# Silin spin waves and the Platzman–Wolff dispersion

**1. What is assumed.** Electrons of charge $-e$ form an isotropic Fermi liquid with effective mass $m^*$ and Fermi velocity $v^*=p_F/m^*$. A static uniform field $\boldsymbol{\mathcal B}=\mathcal B\hat{\mathbf z}$, with $\mathcal B>0$, defines two angular frequencies,

$$\omega_s=\frac{g\mu_B\mathcal B}{\hbar},\qquad \omega_c^*=\frac{e\mathcal B}{m^*},$$

where $g>0$ is isotropic. The spin splitting, $\hbar\omega_c^*$, $k_BT$, the collision broadening and the wave quantum $\hbar\omega$ are small compared with the Fermi energy, and the wave number obeys $q\ll p_F/\hbar$. Orbits are treated classically, without Landau quantisation. The disturbance is treated to linear order, and the magnetic field produced by the magnetisation is omitted. Spin–orbit coupling is represented by the value of $g$ and by a spin-flip time, introduced in comment 5.

The quasiparticle distribution and energy are matrices in spin,

$$\mathsf n=n\,\mathsf 1+\mathbf s\cdot\boldsymbol\sigma,\qquad \mathsf E=\varepsilon\,\mathsf 1+\mathbf h\cdot\boldsymbol\sigma ,$$

with $\boldsymbol\sigma$ the Pauli matrices. The Landau interaction is $f^s+f^a\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$. The trace over the primed spin supplies a factor 2, so that

$$\mathbf h(\mathbf p)=\frac{\hbar\omega_s}{2}\hat{\mathbf z}+2\int\frac{d^3p'}{(2\pi\hbar)^3}\,f^a(\mathbf p,\mathbf p')\,\mathbf s(\mathbf p').\tag{1}$$

With $N$ the density of states of both spins at the Fermi level $\mu$, define

$$Nf^a=\sum_l F_l^aP_l(\hat{\mathbf p}\cdot\hat{\mathbf p}'),\qquad B_l=\frac{F_l^a}{2l+1}.$$

Each $1+B_l$ is taken to be positive, which is Pomeranchuk's stability condition, and of order one.

**2. Where the factor $2l+1$ comes from.** Let a component of $\mathbf s$ have the form $\delta(\varepsilon-\mu)\,\nu(\hat{\mathbf p})$. The integral in (1), with its factor 2, then becomes $N$ times an average over the Fermi sphere, written $\langle\cdots\rangle$. Its value is

$$\mathsf F\nu=\sum_lF_l^a\,\big\langle P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}')\,\nu(\hat{\mathbf p}')\big\rangle_{\hat{\mathbf p}'} .$$

The addition theorem, $P_l=\frac{4\pi}{2l+1}\sum_mY_{lm}(\hat{\mathbf p})Y_{lm}^*(\hat{\mathbf p}')$, and the orthonormality of the spherical harmonics give

$$\mathsf F\,Y_{lm}=B_lY_{lm}.\tag{2}$$

The $B_l$ are thus the eigenvalues of the exchange interaction on the Fermi sphere.

**3. Why the spin splitting is not $\hbar\omega_s$.** In equilibrium write $h_z=\hbar\Omega/2$. The distribution is the Fermi function $n^0$ of the energy matrix, and $dn^0/d\varepsilon=-\delta(\varepsilon-\mu)$. To first order in the splitting,

$$s_z=-\delta(\varepsilon-\mu)\,\frac{\hbar\Omega}{2}.$$

This polarisation is isotropic, so (1) and (2) give $\Omega=\omega_s-B_0\Omega$, or

$$\Omega=\frac{\omega_s}{1+B_0}.\tag{3}$$

A single quasiparticle precesses at $\Omega$, in the sum of the applied field and the exchange field.

**4. Why one combination appears in three different terms.** The Landau–Silin kinetic equation, with $\mathbf p$ the kinetic momentum, is

$$\partial_t\mathsf n+\tfrac12\{\nabla_p\mathsf E,\nabla_r\mathsf n\}-\tfrac12\{\nabla_r\mathsf E,\nabla_p\mathsf n\}-\tfrac e2\{\nabla_p\mathsf E\times\boldsymbol{\mathcal B},\nabla_p\mathsf n\}+\frac i\hbar[\mathsf E,\mathsf n]=\mathsf I .$$

Braces denote anticommutators, with a scalar product of the two vectors understood, and $\mathsf I$ is the collision term. An induced electric field would multiply the gradient of the equilibrium distribution. That has no transverse spin part, so the electric field does not enter the linear transverse equation. Take

$$s_-=s_x-is_y=\delta(\varepsilon-\mu)\,\nu(\hat{\mathbf p})\,e^{i(\mathbf q\cdot\mathbf r-\omega t)},\qquad h_-=h_x-ih_y=(\mathsf F\nu)\,e^{i(\mathbf q\cdot\mathbf r-\omega t)} .$$

The departure from equilibrium at the local quasiparticle energy is $s_--(dn^0/d\varepsilon)h_-$. Its amplitude is

$$\bar\nu=(1+\mathsf F)\,\nu .\tag{4}$$

Since $\sigma_z$ anticommutes with $\sigma_x$ and $\sigma_y$, the braces contain no product of the equilibrium polarisation with the transverse disturbance. Below, $\mathbf v=v^*\hat{\mathbf p}$, the polar angles of $\hat{\mathbf p}$ are $\theta,\varphi$, and the common delta function and exponential are divided out.

*Streaming.* The first two braces give $\mathbf v\cdot\nabla_rs_--(dn^0/d\varepsilon)\,\mathbf v\cdot\nabla_rh_-$. This is $i\,\mathbf q\cdot\mathbf v\,\bar\nu$.

*Lorentz force.* The third brace gives

$$-e(\mathbf v\times\boldsymbol{\mathcal B})\cdot\nabla_ps_--e\,(\nabla_ph_-\times\boldsymbol{\mathcal B})\cdot\mathbf v\,\frac{dn^0}{d\varepsilon}.$$

The second term arises because exchange changes the quasiparticle velocity. Interchanging $\mathbf v$ and $\nabla_ph_-$ reverses the sign of its triple product. The operator $-e(\mathbf v\times\boldsymbol{\mathcal B})\cdot\nabla_p$ equals $\omega_c^*\partial_\varphi$ and does not act on functions of energy. The two terms therefore combine into $\omega_c^*\partial_\varphi\bar\nu$.

*Precession.* From $[\mathbf h\cdot\boldsymbol\sigma,\mathbf s\cdot\boldsymbol\sigma]=2i(\mathbf h\times\mathbf s)\cdot\boldsymbol\sigma$, the commutator term contributes $(2i/\hbar)(h_zs_--s_zh_-)$. The first part turns the disturbance about the static field, and the second turns the static polarisation about the oscillating exchange field. With the equilibrium values of comment 3 their sum is $i\Omega\bar\nu$.

**5. What collisions relax.** Collisions must leave local equilibrium unchanged, so they act on $\bar\nu$. We adopt the two-time model

$$I=-\frac{\langle\bar\nu\rangle}{\tau_s}-\frac{\bar\nu-\langle\bar\nu\rangle}{\tau}.$$

Scattering that conserves spin cannot change the angular average, so $1/\tau_s$ represents spin–orbit scattering. The rate $1/\tau$ includes all scattering that removes anisotropy. Adding the time derivative $-i\omega\nu$ to the three terms of comment 4 and multiplying the equation by $i$ gives

$$\omega\nu=\big(\Omega-i\omega_c^*\partial_\varphi+\mathbf q\cdot\mathbf v\big)\bar\nu-\frac{i\langle\bar\nu\rangle}{\tau_s}-\frac{i(\bar\nu-\langle\bar\nu\rangle)}{\tau}.\tag{5}$$

**6. The Silin modes.** Expand $\nu=\sum\nu_{lm}Y_{lm}$. By (2) and (4), $\bar\nu_{lm}=(1+B_l)\nu_{lm}$, and $-i\partial_\varphi Y_{lm}=mY_{lm}$. At $q=0$ equation (5) is therefore diagonal, with complex frequencies

$$\tilde\omega_{lm}=\omega_{lm}-\frac{i(1+B_l)}{\tau_l},\qquad \boxed{\omega_{lm}=(1+B_l)\left[\frac{\omega_s}{1+B_0}+m\,\omega_c^*\right]}\tag{6}$$

where $m=-l,\dots,l$, $\tau_0=\tau_s$, and $\tau_l=\tau$ for $l\ge1$.

For $l=0$ the factors $1+B_0$ cancel in the real part:

$$\tilde\omega_{00}=\omega_s-\frac{i}{T_2},\qquad \frac1{T_2}=\frac{1+B_0}{\tau_s}.$$

This is Larmor's theorem: an interaction invariant under spin rotations exerts no torque on the total spin. The transverse magnetisation is proportional to $\langle\nu\rangle$, so the modes with $l\ge1$ carry none at $q=0$.

**7. How a wave vector mixes the modes.** Take $\mathbf q=q(\sin\Delta,0,\cos\Delta)$, with $0\le\Delta\le\pi/2$ the angle to the field. Then

$$\mathbf q\cdot\mathbf v=qv^*(\cos\Delta\cos\theta+\sin\Delta\sin\theta\cos\varphi).$$

With Condon–Shortley phases, $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$ and $\sin\theta\cos\varphi\,Y_{00}=(Y_{1,-1}-Y_{11})/\sqrt6$. Hence

$$(\mathbf q\cdot\mathbf v)Y_{00}=qv^*\sum_ma_mY_{1m},\qquad a_0=\frac{\cos\Delta}{\sqrt3},\quad a_{\pm1}=\mp\frac{\sin\Delta}{\sqrt6}.$$

Being a harmonic of degree one and odd under inversion, $\mathbf q\cdot\mathbf v$ connects $l$ with $l\pm1$. The projections of (5) on $l=0$ and $l=1$ are

$$(\omega-\tilde\omega_{00})\,\nu_{00}=qv^*(1+B_1)\sum_ma_m\nu_{1m},\tag{7}$$

$$(\omega-\tilde\omega_{1m})\,\nu_{1m}=qv^*(1+B_0)\,a_m\nu_{00}+(1+B_2)\sum_{m'}\langle1m|\mathbf q\cdot\mathbf v|2m'\rangle\,\nu_{2m'}.\tag{8}$$

In each coupling the factor $1+B_l$ belongs to the component on which $\mathbf q\cdot\mathbf v$ acts. A passage from $l=0$ to $l=1$ and back thus collects $(1+B_0)(1+B_1)$.

**8. Why $l=2$ drops out without setting $B_2=0$.** Follow the branch that starts at $\tilde\omega_{00}$, under the further premise

$$qv^*\ll|\tilde\omega_{00}-\tilde\omega_{lm}|\quad\text{for all } l\ge1 \text{ and all } m.\tag{9}$$

Each step up in $l$ costs one power of $q$, so $\nu_{lm}/\nu_{00}=O(q^l)$. The last term of (8) then changes $\nu_{1m}$ at order $q^3$, and through (7) it changes $\omega$ at order $q^4$. Replacing $\omega$ by $\tilde\omega_{00}$ on the left of (8) also changes $\omega$ at order $q^4$.

Odd powers of $q$ are absent. Multiplying each $\nu_{lm}$ by $(-1)^l$ reverses the sign of $\mathbf q\cdot\mathbf v$ and leaves the rest of (5) unchanged, so an isolated eigenvalue is even in $q$.

**9. The denominators and the dispersion.** From (6),

$$\omega_{00}-\omega_{1m}=\omega_s-\frac{1+B_1}{1+B_0}\,\omega_s-m(1+B_1)\omega_c^*=W-mw,$$

where

$$W=\omega_s\frac{B_0-B_1}{1+B_0},\qquad w=(1+B_1)\,\omega_c^* .$$

The imaginary parts replace $W$ by

$$\tilde W=W+i\Gamma,\qquad \Gamma=\frac{1+B_1}{\tau}-\frac1{T_2},$$

and we assume $\Gamma>0$ when collisions are present. To lowest order (8) gives

$$\nu_{1m}=\frac{qv^*(1+B_0)\,a_m}{\tilde W-mw}\,\nu_{00}.$$

Inserting this in (7) yields

$$\omega=\omega_s-\frac i{T_2}+Kq^2+O(q^4),\qquad K=v^{*2}(1+B_0)(1+B_1)\sum_m\frac{a_m^2}{\tilde W-mw}.\tag{10}$$

The terms $m=\pm1$ have equal weights, and $\frac1{\tilde W-w}+\frac1{\tilde W+w}=\frac{2\tilde W}{\tilde W^2-w^2}$. Therefore

$$K=C\left[\frac{\cos^2\Delta}{\tilde W}+\frac{\tilde W\sin^2\Delta}{\tilde W^2-w^2}\right],\qquad C=\frac{v^{*2}}{3}(1+B_0)(1+B_1).\tag{11}$$

Without collisions this is the Platzman–Wolff dispersion, to order $q^2$:

$$\boxed{\omega=\omega_s+\frac{v^{*2}q^2}{3}(1+B_0)(1+B_1)\left[\frac{\cos^2\Delta}{W}+\frac{W\sin^2\Delta}{W^2-w^2}\right]}\tag{12}$$

Premise (9) excludes its poles at $W=0$ and $W=\pm w$, where an $l=1$ mode is degenerate with the $l=0$ mode.

**10. In what sense the branch is flat.** Over a common denominator the bracket of (12) is

$$\frac{W^2-w^2\cos^2\Delta}{W\,(W^2-w^2)} .$$

For $0<|W|<w$ it vanishes at the angle $\Delta_0$ given by

$$\boxed{\cos\Delta_0=\frac{|W|}{w}}\tag{13}$$

The shift from $\omega_s$ has the sign of $W$ for $\Delta<\Delta_0$ and the opposite sign for $\Delta>\Delta_0$. For $|W|>w$ it has the sign of $W$ at every angle, and there is no flat direction. Both $W$ and $w$ are proportional to $\mathcal B$, so $\Delta_0$ does not depend on the field strength. Condition (13) removes the $q^2$ term and places no condition on the $q^4$ term.

With collisions, write (11) as $K=K_\parallel\cos^2\Delta+K_\perp\sin^2\Delta$. The real part vanishes at

$$\tan^2\Delta=-\frac{\operatorname{Re}K_\parallel}{\operatorname{Re}K_\perp},\tag{14}$$

provided the two real parts have opposite signs.

**11. The size of the next term.** For $\Delta=0$ the index $m$ is conserved, and $\langle l0|\cos\theta|l-1,0\rangle=l/\sqrt{4l^2-1}$. Put $x=\omega-\tilde\omega_{00}$ and $\tilde W_2=\tilde\omega_{00}-\tilde\omega_{20}$. Eliminating $\nu_{20}$ and then $\nu_{10}$ gives

$$x=\cfrac{c_1}{x+\tilde W-\cfrac{c_2}{x+\tilde W_2-\cdots}},\qquad c_l=\frac{l^2q^2v^{*2}}{4l^2-1}(1+B_{l-1})(1+B_l).$$

Substituting the leading value $x=c_1/\tilde W$ on the right and expanding,

$$x=\frac{c_1}{\tilde W}\,(1+\rho)+O(q^6),\qquad \rho=-\frac{c_1}{\tilde W^2}+\frac{c_2}{\tilde W\tilde W_2}.\tag{15}$$

Since $c_1=Cq^2$, the leading term agrees with (11), and $|\rho|$ is the relative size of the $q^4$ term along the field.

**12. The wave as diffusion with a complex coefficient.** Let $\xi$ be the coordinate along $\mathbf q$, and let $S(\xi,t)$ be $\langle\nu\rangle$ with its exponential restored. Replacing $q^2$ by $-\partial_\xi^2$ in (10) gives

$$\partial_tS=-\Big(i\omega_s+\frac1{T_2}\Big)S+D\,\partial_\xi^2S,\qquad D=iK.$$

Comparison with the angular average of (5) identifies the spin current as $\langle v_\xi\bar\nu\rangle=-D\,\partial_\xi S$. For $\Gamma>0$ each denominator in (10) has a positive imaginary part. Hence $\operatorname{Im}K<0$ and $\operatorname{Re}D>0$, so a gradient adds damping.

If $B_0=B_1$, then $\tilde W=i\Gamma$ and

$$D=C\left[\frac{\cos^2\Delta}{\Gamma}+\frac{\Gamma\sin^2\Delta}{\Gamma^2+w^2}\right]$$

is real. A frequency shift at order $q^2$ therefore requires $B_0\ne B_1$.

**13. When a sideband stands clear of the main line.** Take a slab $0<\xi<L$ whose normal makes the angle $\Delta$ with the field. As the boundary condition, assume that the spin current of comment 12 vanishes at both faces. The modes are then $S\propto\cos q_j\xi$, with $q_j=j\pi/L$ and $j=0,1,2,\dots$, for those $j$ that satisfy (9). The mode $j=0$ is the main line at $\omega_s$. Sideband $j$ has the shift $\eta_j$ and the decay rate, or half-width, $\gamma_j$:

$$\eta_j=q_j^2\operatorname{Re}K,\qquad \gamma_j=\frac1{T_2}+q_j^2\,|\operatorname{Im}K|.\tag{16}$$

Call it resolved if $|\eta_j|>\gamma_j$. Solving this inequality for the thickness gives

$$L<jL_1,\qquad L_1=\pi\sqrt{T_2\big(|\operatorname{Re}K|-|\operatorname{Im}K|\big)} .\tag{17}$$

The root must be real, which along the field means $|W|>\Gamma$, whatever the thickness. When that holds, spin–orbit relaxation sets the largest thickness through $T_2$.

**14. Numerical illustration.** Take a model alkali metal for the setting of rubidium or caesium. Its parameters are assumed round values, and the results belong to the model, not to either element. Assume $g$ = 2, $m^*/m_e$ = 1.2, $v^*$ = 7.0 × 10⁵ m/s, $B_0$ = −0.25, $B_1$ = −0.05, $B_l=0$ for $l\ge2$, and $\tau$ = 0.2 ns. Two assumed spin-flip times, 10 ns and 2 ns, represent weaker and stronger spin–orbit scattering. The field is 1 T and the slab is 0.4 mm thick.

These give $\omega_s$ = 176 ns⁻¹, $W$ = −46.9 ns⁻¹ and $w$ = 139 ns⁻¹. Since $|W|<w$, a flat direction exists, and (13) puts it at 70.32°. With collisions and the longer spin-flip time, (14) gives 70.27°.

For the field along the normal, $|W|/\Gamma$ is 10.0 for the longer spin-flip time and 10.7 for the shorter, so both cases satisfy $|W|>\Gamma$. Equations (11) and (16) give:

| $\tau_s$ (ns) | $1/T_2$ (ns⁻¹) | $j$ | $\eta_j$ (ns⁻¹) | $\gamma_j$ (ns⁻¹) | $\lvert\eta_j\rvert/\gamma_j$ |
|---|---|---|---|---|---|
| 10 | 0.0750 | 1 | −0.152 | 0.0901 | 1.68 |
| 10 | 0.0750 | 2 | −0.606 | 0.135 | 4.48 |
| 10 | 0.0750 | 3 | −1.36 | 0.211 | 6.47 |
| 2 | 0.375 | 1 | −0.152 | 0.389 | 0.390 |
| 2 | 0.375 | 2 | −0.607 | 0.432 | 1.41 |
| 2 | 0.375 | 3 | −1.37 | 0.502 | 2.72 |

For $j=3$, the largest wave number in the table, (15) gives $|\rho|$ below one percent in both cases. The sidebands lie below $\omega_s$, because $W<0$. With the field in the plane of the slab and the longer spin-flip time, the first sideband lies above $\omega_s$ by 0.0195 ns⁻¹, which is less than $1/T_2$, so it is unresolved.

The shift $\eta_1$ of the first sideband is compared with its half-width, drawn as $\pm\gamma_1$, at every angle $\Delta$ in the figure, for $\tau_s$ = 10 ns, $\mathcal B$ = 1 T and $L$ = 0.4 mm. The shift lies almost on the collisionless result (12) and changes sign near $\Delta_0$ = 70.3°. The sideband is resolved only where $\eta_1$ lies below $-\gamma_1$, at angles smaller than about 39°.

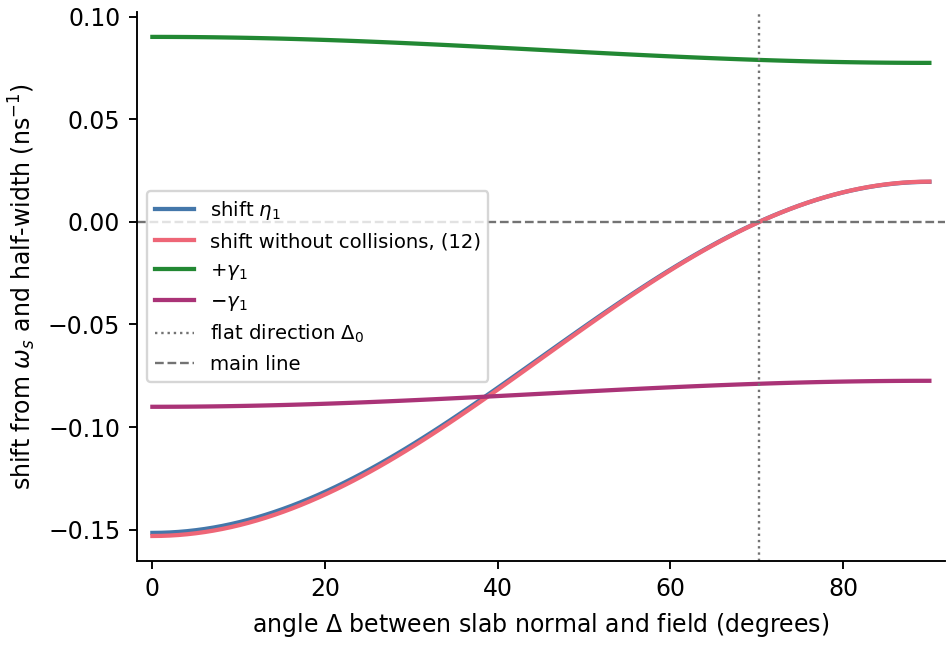

With the field along the normal, shortening the spin-flip time changes the shifts by less than one percent, but it lowers $L_1$ from 0.540 mm to 0.242 mm. The slab thickness lies between these values. The weaker spin–orbit scattering leaves all three sidebands resolved, while the stronger leaves the second and third resolved and the first unresolved.